# Response of a low-density recessed GaN HEMT channel with backscattering

## Question

A model of a recessed GaN high-electron-mobility transistor (HEMT) has a channel of width $W$ = 10 µm and length $L$ = 120 nm at $T$ = 300 K. The barrier layer left between gate and channel has thickness $d$ = 5 nm. The *virtual source* is the maximum of the subband edge at the source end of the channel. At zero drain voltage the electron sheet density there is $n$ = 1.0 × 10¹¹ cm⁻². Write $Q=qn$, with $q>0$ the elementary charge.

The following parameters are assumed, and all numerical results belong to this model:

- effective mass $m$ = 0.2 $m_e$;
- backscattering mean free path $\lambda$ = 40 nm;
- net positive polarisation charge at the interface, $\sigma/q$ = 5.0 × 10¹² cm⁻²;
- permittivity of the barrier layer, $\varepsilon$ = 10 $\varepsilon_0$.

Use these premises.

1. Electrons occupy one parabolic, spin-degenerate subband and obey Boltzmann statistics. Source and drain are reservoirs at temperature $T$. The drain Fermi level lies $qV$ below that of the source, where $V\ge 0$ is the intrinsic drain voltage.
2. Of the injected electrons with enough energy to pass the virtual source, a fraction $r$ returns to its own reservoir. This fraction is the same for both sides and all energies. At the virtual source both streams have the mean speed of a half-Maxwellian.
3. In a field-free channel each stream loses a fraction $dx/\lambda$ to the opposite stream over a distance $dx$.
4. The gate electrostatics is one-dimensional, the interior of the barrier layer is uncharged, and the field below the electron sheet is zero.
5. The gate barrier height, band offset, confinement energy, $m$, $\lambda$, $\sigma$ and $\varepsilon$ do not depend on $T$, $d$ or $Q$.

Derive the current $I$ and the linear-region conductance $G=\lim_{V\to0}I/V$. Then predict the effect of each change below, first by reasoning and then by calculation. Each change starts from the reference device.

- **(a)** The channel length is halved at fixed $Q$.
- **(b)** The temperature is raised to 400 K at fixed $Q$.
- **(c)** The temperature is raised to 400 K at fixed gate voltage.
- **(d)** The recess is deepened, leaving $d'$ = 4.5 nm, at fixed gate voltage.
- **(e)** The intrinsic drain voltage is doubled from 5 mV at fixed $Q$ and $r$.
- **(f)** An assumed access resistance $R_s$ = 200 Ω, the sum for source and drain, is put in series.

"Fixed $Q$" means that the gate voltage is readjusted as needed. Primes mark values after a change.

## Solution

### The current

Let $\Phi$ be the height of the subband edge at the virtual source above the source Fermi level, and let $k$ be Boltzmann's constant. The effective density of states and the mean forward velocity of a half-Maxwellian are

$$N=\frac{mkT}{\pi\hbar^2},\qquad v_T=\frac{\int_0^\infty v\,e^{-mv^2/2kT}\,dv}{\int_0^\infty e^{-mv^2/2kT}\,dv}=\sqrt{\frac{2kT}{\pi m}} .$$

The source fills the forward-moving half of the states and supplies a flux per unit width $F^+=\tfrac12 Nv_Te^{-\Phi/kT}$. With $u=qV/kT$, the drain supplies a flux $F^+e^{-u}$ at energies above the same edge. The backward flux at the virtual source is the reflected part of the first plus the transmitted part of the second:

$$F^-=rF^++(1-r)F^+e^{-u}.$$

The difference of the two fluxes carries the current, and their sum sets the charge:

$$I=qWF^+(1-r)(1-e^{-u}),\qquad Q=\frac{qF^+}{v_T}\left[1+r+(1-r)e^{-u}\right].$$

Eliminating $F^+$ gives the virtual-source current,

$$I=WQv_T\,B\,\frac{1-e^{-qV/kT}}{1+Be^{-qV/kT}},\qquad B=\frac{1-r}{1+r}. \tag{1}$$

With $t=\tanh(u/2)$, so that $e^{-u}=(1-t)/(1+t)$, this becomes

$$I=WQv_T\,\frac{(1-r)\,t}{1+rt}. \tag{2}$$

### The linear region

As $V\to0$, $t\to u/2$, and $Q$ and $r$ take their zero-bias values. By premise 3 the local fluxes then obey

$$\frac{dF^+}{dx}=\frac{dF^-}{dx}=-\frac{F^+-F^-}{\lambda}.$$

The net flux $J=F^+-F^-$ is therefore constant, and $F^+(L)=F^+(0)-JL/\lambda$. For injection from the source alone, $F^-(L)=0$ and $F^+(L)=J$. The transmitted fraction is $J/F^+(0)=\lambda/(L+\lambda)$, and by mirror symmetry it is the same from the drain. Hence

$$r=\frac{L}{L+\lambda},\qquad G=(1-r)\,G_B,\qquad G_B=\frac{qWQv_T}{2kT}, \tag{3}$$

where $G_B$ is the ballistic conductance. Since $v_T\propto T^{1/2}$, small changes combine as

$$\delta\ln G=\delta\ln Q-\tfrac12\,\delta\ln T+r\,(\delta\ln\lambda-\delta\ln L). \tag{4}$$

### The charge at fixed gate voltage

By Gauss's law and premise 4, the field in the barrier layer is $(\sigma-Q)/\varepsilon$, directed from the interface to the gate. It lowers the electron energy at the interface. At $V=0$,

$$\Phi=\Phi_G-\frac{q(\sigma-Q)d}{\varepsilon},\qquad Q=qNe^{-\Phi/kT}. \tag{5}$$

Here $\Phi_G$ collects the gate voltage, gate barrier height, band offset and confinement energy. By premise 5 it is constant at fixed gate voltage. Define $b=qQd/(\varepsilon kT)$. Differentiating (5), with $N\propto T$, gives

$$(1+b)\,\delta\ln Q=\left(1+\frac{\Phi}{kT}\right)\delta\ln T+\frac{q(\sigma-Q)d}{\varepsilon kT}\,\delta\ln d. \tag{6}$$

The factor $1+b$ is a negative feedback: added electrons raise the subband edge. For finite changes, eliminating $\Phi$ from (5) gives

$$b\,e^{b}=\frac{q^2Nd}{\varepsilon kT}\exp\left(-\frac{\Phi_G-q\sigma d/\varepsilon}{kT}\right). \tag{7}$$

The left side rises monotonically from zero, so there is one positive root, from which $Q=\varepsilon kTb/(qd)$.

### The reference device

| Quantity | Value |
|---|---|
| $v_T$ | 1.20 × 10⁷ cm/s |
| $N$ | 2.16 × 10¹² cm⁻² |
| Occupation at the subband edge, $n/N=e^{-\Phi/kT}$ | 0.0463 |
| $\Phi$ | 79.4 meV |
| $\Phi_G$ | 523 meV |
| $b$ | 0.350 |
| $r$ | 0.750 |
| $B$ | 0.143 |
| $G_B$ | 3.73 mS |
| $G$ | 0.932 mS |

### (a) Half the channel length

**Reasoning.** A shorter channel returns fewer electrons, so $G$ rises. By (3),

$$\frac1G=\frac1{G_B}+\frac{L}{\lambda G_B}.$$

The second term is a fraction $r$ of the total and is halved. The first does not contain $L$. The gain must therefore lie between 1 and 2.

**Calculation.** The resistance loses a fraction $r/2$, so

$$\frac{G'}{G}=\frac{2}{2-r}.$$

The backscattering coefficient falls to 0.600, the ratio is 1.60, and $G'$ = 1.49 mS.

In terms of (1), the prefactor $B$ grows by a factor of 1.75, while the zero-bias denominator $1+B$ grows by a factor of 1.09. Their quotient is the same 1.60, because $B/(1+B)=(1-r)/2$. Since $r$ depends on the ratio $L/\lambda$, doubling $\lambda$ at the original length gives the same conductance.

### (b) Higher temperature at fixed charge

**Reasoning.** At equilibrium each stream holds half the charge, so its flux grows with $v_T$, as $T^{1/2}$. A small voltage weakens the drain stream by the fraction $qV/kT$, which falls as $1/T$. The second effect wins, and $r$ is unchanged because $\lambda$ is fixed. The conductance falls although the electrons move faster.

**Calculation.** From (3),

$$\frac{G'}{G}=\sqrt{\frac{T}{T'}}.$$

The thermal velocity rises to 1.39 × 10⁷ cm/s, but the ratio is 0.866 and $G'$ = 0.807 mS.

### (c) Higher temperature at fixed gate voltage

**Reasoning.** The loss found in (b) is still present, but heating now also raises the population of the subband. Combining (4) and (6),

$$\frac{\delta\ln G}{\delta\ln T}=\frac{1+\Phi/kT}{1+b}-\frac12 .$$

This exponent is positive when $b<1+2\Phi/kT$, which the reference device satisfies. Its value is 2.52, so $G$ should rise. Holding the exponent constant over the interval gives an estimated ratio of 2.06.

**Calculation.** At 400 K, equation (7) has the root $b'$ = 0.560. The sheet density becomes 2.13 × 10¹¹ cm⁻², which is 2.13 times its reference value. The occupation at the subband edge is then 0.0741. From (3),

$$\frac{G'}{G}=\frac{Q'}{Q}\sqrt{\frac{T}{T'}},$$

which equals 1.85, so $G'$ = 1.72 mS.

The gain is below the estimate because $\Phi/kT$ falls and $b$ rises on heating, which lowers the exponent to 1.81 at the final temperature. The same temperature step thus changes $G$ with opposite signs in (b) and (c), according to whether the charge or the gate voltage is held.

Slopes of opposite sign meet at 300 K, where the curves of conductance against temperature for fixed charge and for fixed gate voltage cross at the reference value of 0.932 mS; $L$, $d$ and $\lambda$ are the same throughout. At fixed charge the conductance falls as $T^{-1/2}$, whereas at fixed gate voltage the growing population of the subband outweighs this loss. The estimate with the constant exponent 2.52 is tangent to the rising curve at the reference point and lies increasingly above it on heating.

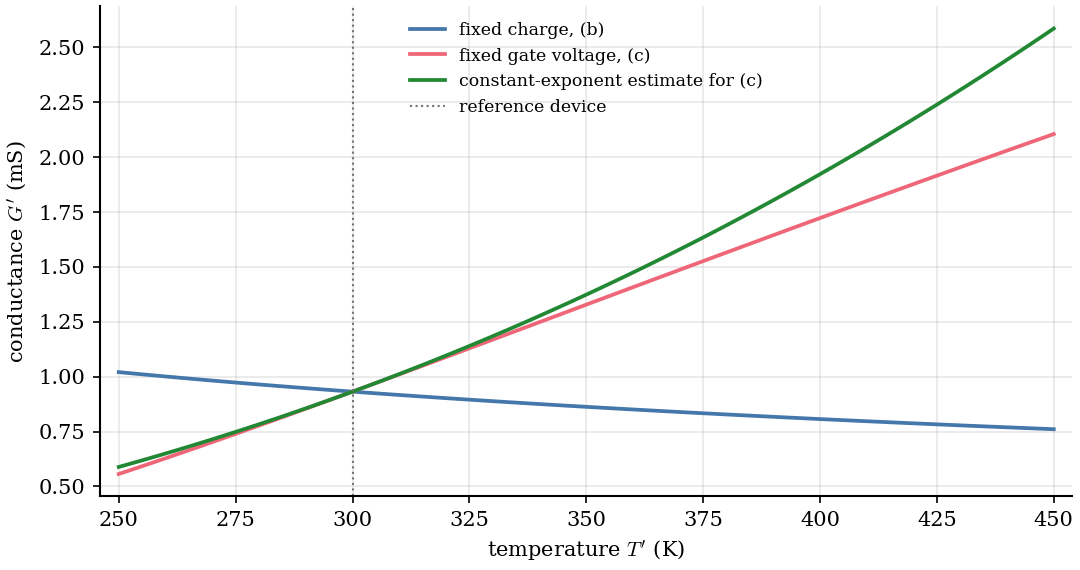

### (d) A deeper recess

**Reasoning.** Thinning the barrier layer increases the capacitance $\varepsilon/d$. It also shortens the distance over which the field $(\sigma-Q)/\varepsilon$ lowers the subband edge. Equation (6) contains the full dependence on $d$, and its sign is that of $\sigma-Q$. Here $\sigma>Q$, so a thinner layer raises $\Phi$ and depletes the channel.

Neither $r$ nor $v_T$ changes, so $G$ follows $Q$:

$$\frac{\delta\ln G}{\delta\ln d}=\frac{q(\sigma-Q)d}{(1+b)\,\varepsilon kT}.$$

This exponent is 12.7. Holding it constant for a thinning of 10 % gives an estimated ratio of 0.262.

**Calculation.** With $d'$ = 4.5 nm, equation (7) gives $b'$ = 0.0723. The subband edge rises to $\Phi'$ = 117 meV, and the sheet density falls to 2.29 × 10¹⁰ cm⁻². Therefore $G'/G=Q'/Q$ = 0.229, and $G'$ = 0.214 mS.

The loss exceeds the estimate because the feedback factor $1+b$ weakens as the channel empties. At the final thickness the exponent has grown to 14.6.

### (e) Twice the drain voltage

**Reasoning.** For $V>0$, $t$ is an increasing, concave function of $V$, and $t/(1+rt)$ is an increasing, concave function of $t$. Both vanish at the origin. By (2), the current at fixed $Q$ and $r$ therefore rises but less than doubles. Expanding (2),

$$I=GV\left[1-\frac{ru}{2}+O(u^2)\right].$$

To first order the ratio of the currents is $2(1-ru/2)$, with $u$ taken at the initial voltage. For $u$ = 0.193 and the zero-bias value of $r$, this estimate is 1.855.

**Calculation.** Equation (1) gives $I$ = 4.33 µA at 5 mV and $I'$ = 8.05 µA at 10 mV. The ratio is 1.859.

The role of the condition of fixed $r$ follows from solving (2) for $r$. With $i=I/(WQv_T)$,

$$r=\frac{t-i}{t\,(1+i)}.$$

Twice the initial current would flow at the doubled voltage if $r$ fell from 0.750 to 0.732. A decrease of 0.018 in $r$ would thus cancel the shortfall, so the predicted departure from proportionality rests on holding $r$ fixed.

### (f) Access resistance

**Reasoning.** The voltage in (1) is the intrinsic one, whereas the terminal voltage is $V_{\rm ext}=V+IR_s$. Part of the applied voltage now drops outside the channel, so the terminal conductance is below $G$. The drop on the source side shifts $Q$ by an amount proportional to $I$. That alters the current at second order in the voltage and leaves the zero-bias slope unchanged.

**Calculation.** With $I=GV$,

$$G_{\rm ext}=\frac{G}{1+GR_s},\qquad \delta\ln G_{\rm ext}=\frac{\delta\ln G}{1+GR_s}\quad\text{at fixed }R_s.$$

The channel resistance is $1/G$ = 1073 Ω, so $G_{\rm ext}/G$ = 0.843 and $G_{\rm ext}$ = 0.786 mS. At fixed $R_s$, a small relative change of $G$ appears in $G_{\rm ext}$ reduced by the same factor, with its sign unchanged. For the finite change in (a), the terminal conductance rises by a factor of 1.46, compared with the intrinsic 1.60.

### Answers

| Change | Held fixed | Quantity | Ratio to reference | Effect |
|---|---|---|---|---|
| (a) $L$ halved | $Q$ | $G$ | 1.60 | rises by 60 % |
| (b) $T$ raised | $Q$ | $G$ | 0.866 | falls by 13 % |
| (c) $T$ raised | gate voltage | $G$ | 1.85 | rises by 85 % |
| (d) recess deepened | gate voltage | $G$ | 0.229 | falls by 77 % |
| (e) $V$ doubled | $Q$ and $r$ | $I$ | 1.86 | rises by 86 % |
| (f) $R_s$ added | intrinsic channel | $G_{\rm ext}$ | 0.843 | falls by 16 % |